# Negative electron affinity and diffusion-limited yield: limits and scaling

The model is a thick p-type GaP crystal with a Cs-coated, illuminated surface. Energies refer to electrons, and $W=E_\mathrm{vac}-E_F$ is the work function. The yield $Y$ counts emitted electrons per incident photon.

## When is the affinity negative?

Let the Fermi level be flat and put $\xi=E_F-E_v$ in the bulk. Then $(E_c-E_F)_\mathrm{bulk}=E_g-\xi$, and the effective affinity is

$$\chi_\mathrm{eff}=E_\mathrm{vac}-E_{c,\mathrm{bulk}}=W-(E_g-\xi).$$

It is negative for $W<W_c=E_g-\xi$.

For a parabolic valence band with effective density of states $N_v$ and hole density $p$, set $u=p/N_v$ and $z=e^{-\xi/kT}$. At small $u$, Fermi statistics give $u=z-z^2/\sqrt8+\dots$, so

$$\xi=kT\left[\ln\frac1u-\frac{u}{\sqrt8}+\dots\right].$$

To leading order, a tenfold rise in $p$ at fixed $W$ lowers $\chi_\mathrm{eff}$ by $kT\ln10$, which is 59.5 meV at 300 K.

**Escape probability.** Let electrons cross the surface zone without energy loss, with normal energies $E$ above $E_{c,\mathrm{bulk}}$ distributed in the arriving flux as $e^{-E/kT}/kT$. Those with $E>\chi_\mathrm{eff}$ escape with probability $P_0$; the others do not escape. Integration gives

$$P=P_0\ (\chi_\mathrm{eff}\le0),\qquad P=P_0e^{-\chi_\mathrm{eff}/kT}\ (\chi_\mathrm{eff}>0).$$

Just above zero affinity, $P/P_0\approx1-\chi_\mathrm{eff}/kT$. The crossover to exponential suppression has width $kT$.

## Which groups control the yield?

Let $\Phi$ be the incident photon flux, $R$ the reflectance, $\alpha$ the absorption coefficient, $D$ the electron diffusivity and $\tau$ the lifetime. The bent-band zone has width $w$, and its inner edge takes up electrons at velocity $S$.

The collected flux $J$ depends on $(1-R)\Phi,\alpha,D,\tau,S,w$. These seven quantities contain three independent dimensions (electron count, length, time), leaving four groups. With $L=\sqrt{D\tau}$ they are

$$C=\frac{J}{(1-R)\Phi},\qquad a=\alpha L,\qquad \sigma=\frac{SL}{D},\qquad \frac wL.$$

## Solving the diffusion problem

First take $w=0$. In steady state, with uniform $D$ and $\tau$ and one electron per absorbed photon,

$$Dn''-\frac n\tau+(1-R)\Phi\alpha e^{-\alpha x}=0,\qquad Dn'(0)=Sn(0),\quad n(\infty)=0.$$

For $a\ne1$ the solution is

$$n=\frac{(1-R)\Phi\alpha L^2}{D(1-a^2)}\left[e^{-\alpha x}-\frac{S+D\alpha}{S+D/L}e^{-x/L}\right].$$

The flux $Sn(0)$ gives

$$C=\frac{a}{1+a}\,\frac{\sigma}{1+\sigma},$$

which is continuous at $a=1$. An absorbing surface means $\sigma\to\infty$. If a fraction $P$ of the collected electrons escapes,

$$\boxed{Y=(1-R)P\,\frac{\alpha L}{1+\alpha L}}$$

$Y$ is linear in $P$ and in $1-R$.

For finite $w$, assume that every electron created in the bent zone reaches the surface and escapes with the same $P$. Light reaching the inner edge is weakened by $e^{-\alpha w}$, hence

$$C=1-e^{-\alpha w}+e^{-\alpha w}\frac{a}{1+a}\frac{\sigma}{1+\sigma}.$$

## Limits and crossovers

| Parameter | Small | Large | Crossover |
|---|---|---|---|
| $a$ ($w=0,\sigma\to\infty$) | $C\approx a-a^2$ | $C\approx1-1/a$ | $\alpha=1/L$ |
| $\sigma$ ($w=0$) | factor $\sigma-\sigma^2$ | factor $1-1/\sigma$ | $S=D/L$ |
| $w$ ($\sigma\to\infty$) | factor $1+w/L$ | $C=1-e^{-\alpha w}/(1+a)\to1$ | $\alpha w=\ln\frac{1+2a}{1+a}$ |

The factors multiply $a/(1+a)$. At the last crossover, the bent zone and the bulk contribute equally; for $a\to0$ it becomes $w=L$.

In the boxed law, $d\ln Y/d\ln L=1/(1+a)$ at fixed $\alpha,R,P$. Thus $Y\propto\sqrt{D\tau}$ for weak absorption, while for strong absorption $Y$ loses its dependence on $L$.

## Numbers for Cs on p-GaP

**Affinity.** The gap is 2.27 eV at 300 K (compiled value, Wing 2021). Take $p=$ 10¹⁸ $\mathrm{cm^{-3}}$, and assume $N_v=$ 2 × 10¹⁹ $\mathrm{cm^{-3}}$ and $W=$ 1.4 eV. Then $\xi=$ 77.0 meV, $W_c=$ 2.19 eV and $\chi_\mathrm{eff}=$ −0.793 eV: the model has negative effective affinity.

**Bent zone.** Assume a downward band bending $V_b=$ 1.0 V and fully ionised acceptors of density $p$, with no mobile charge in the zone. With relative permittivity $\varepsilon_r=$ 11.1 (compiled value, Ioffe Institute), Poisson's equation gives

$$w=\sqrt{\frac{2\varepsilon_r\varepsilon_0V_b}{qp}},$$

or 35.0 nm. The local surface affinity $\chi_\mathrm{eff}+qV_b$ is 0.207 eV. It is positive although $\chi_\mathrm{eff}$ is negative.

**Transport.** Assume $L=$ 500 nm, $D=$ 2 $\mathrm{cm^2/s}$, $S=$ 10⁶ cm/s, $R=$ 0.3 and $P=$ 0.2. Then $\sigma=$ 25 and $w/L=$ 0.0701. The crossovers are $\alpha=$ 20000 $\mathrm{cm^{-1}}$ and $S=$ 40000 cm/s. At fixed $V_b$ and $L$, $w=L$ would require $p=$ 4.91 × 10¹⁵ $\mathrm{cm^{-3}}$.

For three assumed absorption coefficients:

| $\alpha$ ($\mathrm{cm^{-1}}$) | $\alpha L$ | $Y$, boxed law (%) | $Y$, finite $w$ and $S$ (%) |
|---|---|---|---|
| 10³ | 0.0500 | 0.667 | 0.688 |
| 10⁴ | 0.500 | 4.67 | 4.81 |
| 10⁵ | 5 | 11.7 | 12.0 |

The first two rows lie below the absorption crossover and the third above it. These yields belong to the model with the stated assumed parameters.

How far does a longer diffusion length raise the yield? The boxed law is plotted against $L$ for the three absorption coefficients of the table, with $R=$ 0.3 and $P=$ 0.2 held fixed. Each curve first rises in proportion to $L$, then bends near $L=1/\alpha$ towards the common ceiling $(1-R)P$, so stronger absorption brings saturation at a shorter diffusion length.

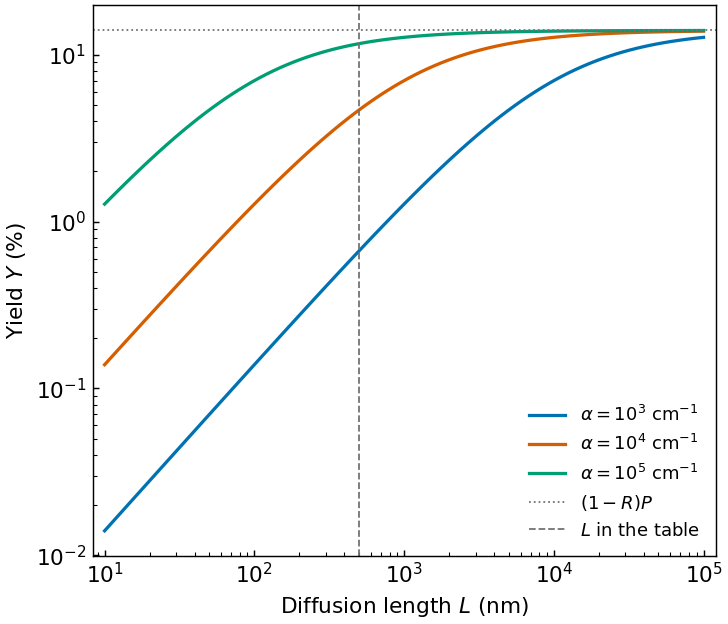

